# Inferring a two-input surrogate from scaled argon discharges

An argon capacitive reactor has plane parallel electrodes a distance $d$ apart. Its gap is to grow from 2 cm to 4 cm. The following densities are made for this exercise, as a simulation might yield them, and rounded. Here $n$ is the electron density averaged over the gap and one period, $p$ the gas pressure and $f$ the driving frequency.

| Run | $d$ (cm) | $p$ (Pa) | $f$ (MHz) | $n$ (m$^{-3}$) |
|---|---|---|---|---|
| A | 2 | 10 | 27.12 | 8.21 × 10¹⁵ |
| B | 4 | 5 | 13.56 | 2.02 × 10¹⁵ |
| C | 4 | 10 | 27.12 | 1.01 × 10¹⁶ |
| D | 4 | 5 | 27.12 | 7.03 × 10¹⁵ |

All runs share a voltage amplitude of 300 V, a gas temperature of 300 K and the same surface coefficients. Each $\ln n$ carries an independent error with zero mean and standard deviation $\sigma=$ 0.03.

The task is to infer how $n$ depends on $p$, $d$ and $f$, and how well the data fix that dependence.

## Step 1: Find what the runs share

**Predict:** from A to B the gap doubles while pressure and frequency halve. What should happen to $n$?

Take a one-dimensional electrostatic discharge without a magnetic field. Its gas is uniform, with density $N=p/(k_BT)$. Charged particles collide with ground-state atoms alone, in single steps. For species $s$ with charge $q_s$, mass $m_s$ and phase-space density $F_s(x,\mathbf v,t)$,

$$\frac{\partial F_s}{\partial t}+v_x\frac{\partial F_s}{\partial x}+\frac{q_sE}{m_s}\frac{\partial F_s}{\partial v_x}=N\,C_s[F],$$

$$\frac{\partial E}{\partial x}=\frac1{\varepsilon_0}\sum_s q_s\int F_s\,d^3v,\qquad \int_0^d E\,dx=V_0\cos(2\pi ft).$$

The collision operator $C_s$ acts on velocities and is linear in the charged-particle distributions. Emission and reflection at the surfaces are linear in the arriving fluxes, with fixed coefficients.

Now let $d'=kd$, $p'=p/k$ and $f'=f/k$, and try

$$F_s'(x,\mathbf v,t)=\frac1{k^2}F_s\!\left(\frac xk,\mathbf v,\frac tk\right),\qquad E'(x,t)=\frac1k E\!\left(\frac xk,\frac tk\right).$$

Check each equation:

- Every term of the kinetic equation gains $k^{-3}$. A derivative in $x$ or $t$ supplies one factor $1/k$, as does $E'$ or $N'$.
- Both sides of Poisson's equation gain $k^{-2}$.
- The voltage integral is unchanged, because the field falls by $k$ and the path grows by $k$.
- The surface conditions hold, because both sides gain $k^{-2}$.

So the trial functions solve the scaled problem. Assume that the controls determine one periodic state; then this is the state reached.

Velocities are not rescaled, so particle energy distributions agree at corresponding positions and phases. The ratio $E/p$ agrees too. Densities scale as $k^{-2}$. So does the total current density

$$J=\sum_s q_s\int v_xF_s\,d^3v+\varepsilon_0\frac{\partial E}{\partial t},$$

since the displacement term gains $1/k$ from the field and $1/k$ from the time derivative.

**Answer:** $n$ should fall by a factor of 4.

**Predict:** would two-body electron–ion recombination preserve this result?

Its rate is a product of two charged densities and gains $k^{-4}$, whereas the kinetic equation needs $k^{-3}$. Its relative weight would change by $1/k$, so the scaled functions would no longer solve the equation.

## Step 2: Let the data test the law

Write $n\propto k^{-m}$ between A and B, where $k=2$. Then

$$m=\frac{\ln(n_A/n_B)}{\ln2},\qquad \sigma_m=\frac{\sqrt2\,\sigma}{\ln2}.$$

The data give $m=$ 2.02 ± 0.06. The difference from 2 is smaller than one standard deviation, so these runs agree with the law within their errors.

## Step 3: Remove one input

**Predict:** which combinations of $p$, $d$ and $f$ must a surrogate receive?

Scale any discharge to a reference gap $d_0$ by choosing $k=d_0/d$. The law gives

$$n(d,p,f)\,d^2=d_0^2\,n\!\left(d_0,\frac{pd}{d_0},\frac{fd}{d_0}\right).$$

The reduced density $G=nd^2$ therefore depends on $pd$ and $fd$. Since $fd=(f/p)(pd)$, the pair $pd$ and $f/p$ carries the same information. Two inputs replace three at fixed voltage, gas temperature and surface coefficients.

For the region covered by the runs, assume a power law:

$$G=G_0u^\alpha w^\beta,\qquad u=\frac{pd}{(pd)_A},\qquad w=\frac{f/p}{(f/p)_A}.$$

The unknown parameters are $G_0$, $\alpha$ and $\beta$.

## Step 4: Infer the parameters

The table gives $(u,w)=(1,1)$ for A and B, $(2,1)$ for C and $(1,2)$ for D.

**Predict:** which runs fix which parameter?

Let $y_i=\ln(G_i/G_u)$ with $G_u=1\ \mathrm{m^{-1}}$, let $g=\ln(G_0/G_u)$, and let $L=\ln2$. The model reads

$$y_A=g,\quad y_B=g,\quad y_C=g+\alpha L,\quad y_D=g+\beta L.$$

Use least squares with equal weights. For any $g$, suitable $\alpha$ and $\beta$ make the residuals of C and D vanish. What remains is $(y_A-g)^2+(y_B-g)^2$, which is smallest at the mean. Hence

$$g=\frac{y_A+y_B}{2},\qquad \alpha=\frac{y_C-g}{L},\qquad \beta=\frac{y_D-g}{L}.$$

The results are:

- $G_0=$ 3.26 × 10¹² m$^{-1}$
- $\alpha=$ 2.31
- $\beta=$ 1.79

## Step 5: Carry the errors through

The mean $g$ has variance $\sigma^2/2$, and its error is independent of those in $y_C$ and $y_D$. Therefore

$$\operatorname{Var}\alpha=\operatorname{Var}\beta=\frac{3\sigma^2}{2L^2},\qquad \operatorname{Cov}(\alpha,\beta)=\frac{\sigma^2}{2L^2}.$$

Each exponent has standard deviation 0.05. The covariance is positive because both exponents subtract the same $g$.

Returning to the separate controls,

$$n\propto p^{\alpha-\beta}\,f^\beta\,d^{\alpha-2}.$$

**Predict:** is the error of the pressure exponent $\alpha-\beta$ equal to $\sqrt3\,\sigma/L$, the value for independent exponents?

No. The shared $g$ cancels:

$$\alpha-\beta=\frac{y_C-y_D}{L},\qquad \sigma_{\alpha-\beta}=\frac{\sqrt2\,\sigma}{L}.$$

The pressure exponent is 0.52 ± 0.06. The gap exponent at fixed $p$ and $f$ is 0.31 ± 0.05, which is positive by more than two standard deviations. In this fitted model, widening the gap alone raises $n$, while the similarity scaling lowers it.

The electron density $n$ from the fitted model is plotted against the gap $d$, at a voltage amplitude of 300 V and a gas temperature of 300 K. One curve keeps $p$ at 10 Pa and $f$ at 27.12 MHz; the other starts from the same values and lowers both as $1/d$. The curves part from a common point at 2 cm, and at 4 cm they differ by a factor of 5.0.

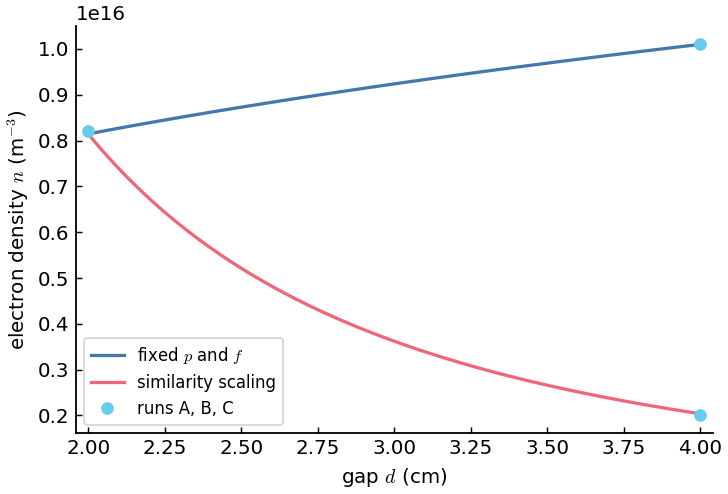

## Step 6: Predict a new run

Set the 4 cm reactor to 7 Pa and 20 MHz, keeping the other conditions. Then $u=$ 1.40 and $w=$ 1.05.

**Predict:** can the error of this forecast be smaller than that of a single run?

Put $a=\ln u/L$ and $b=\ln w/L$. The forecast is a weighted sum of the data:

$$\ln\frac{G}{G_u}=(1-a-b)\,g+a\,y_C+b\,y_D.$$

Its variance follows from the independent errors of $g$, $y_C$ and $y_D$:

$$\operatorname{Var}(\ln n)=\sigma^2\left[a^2+b^2+\frac{(1-a-b)^2}{2}\right].$$

The gap is known exactly here, so $\ln n$ and $\ln G$ have the same variance. The forecast is $n=$ 4.86 × 10¹⁵ m$^{-3}$, with a standard deviation of 0.017 in $\ln n$. This is smaller than $\sigma$: the forecast averages over several runs. The one-standard-deviation interval runs from 4.78 × 10¹⁵ to 4.95 × 10¹⁵ m$^{-3}$. It contains the data errors propagated through the assumed power law.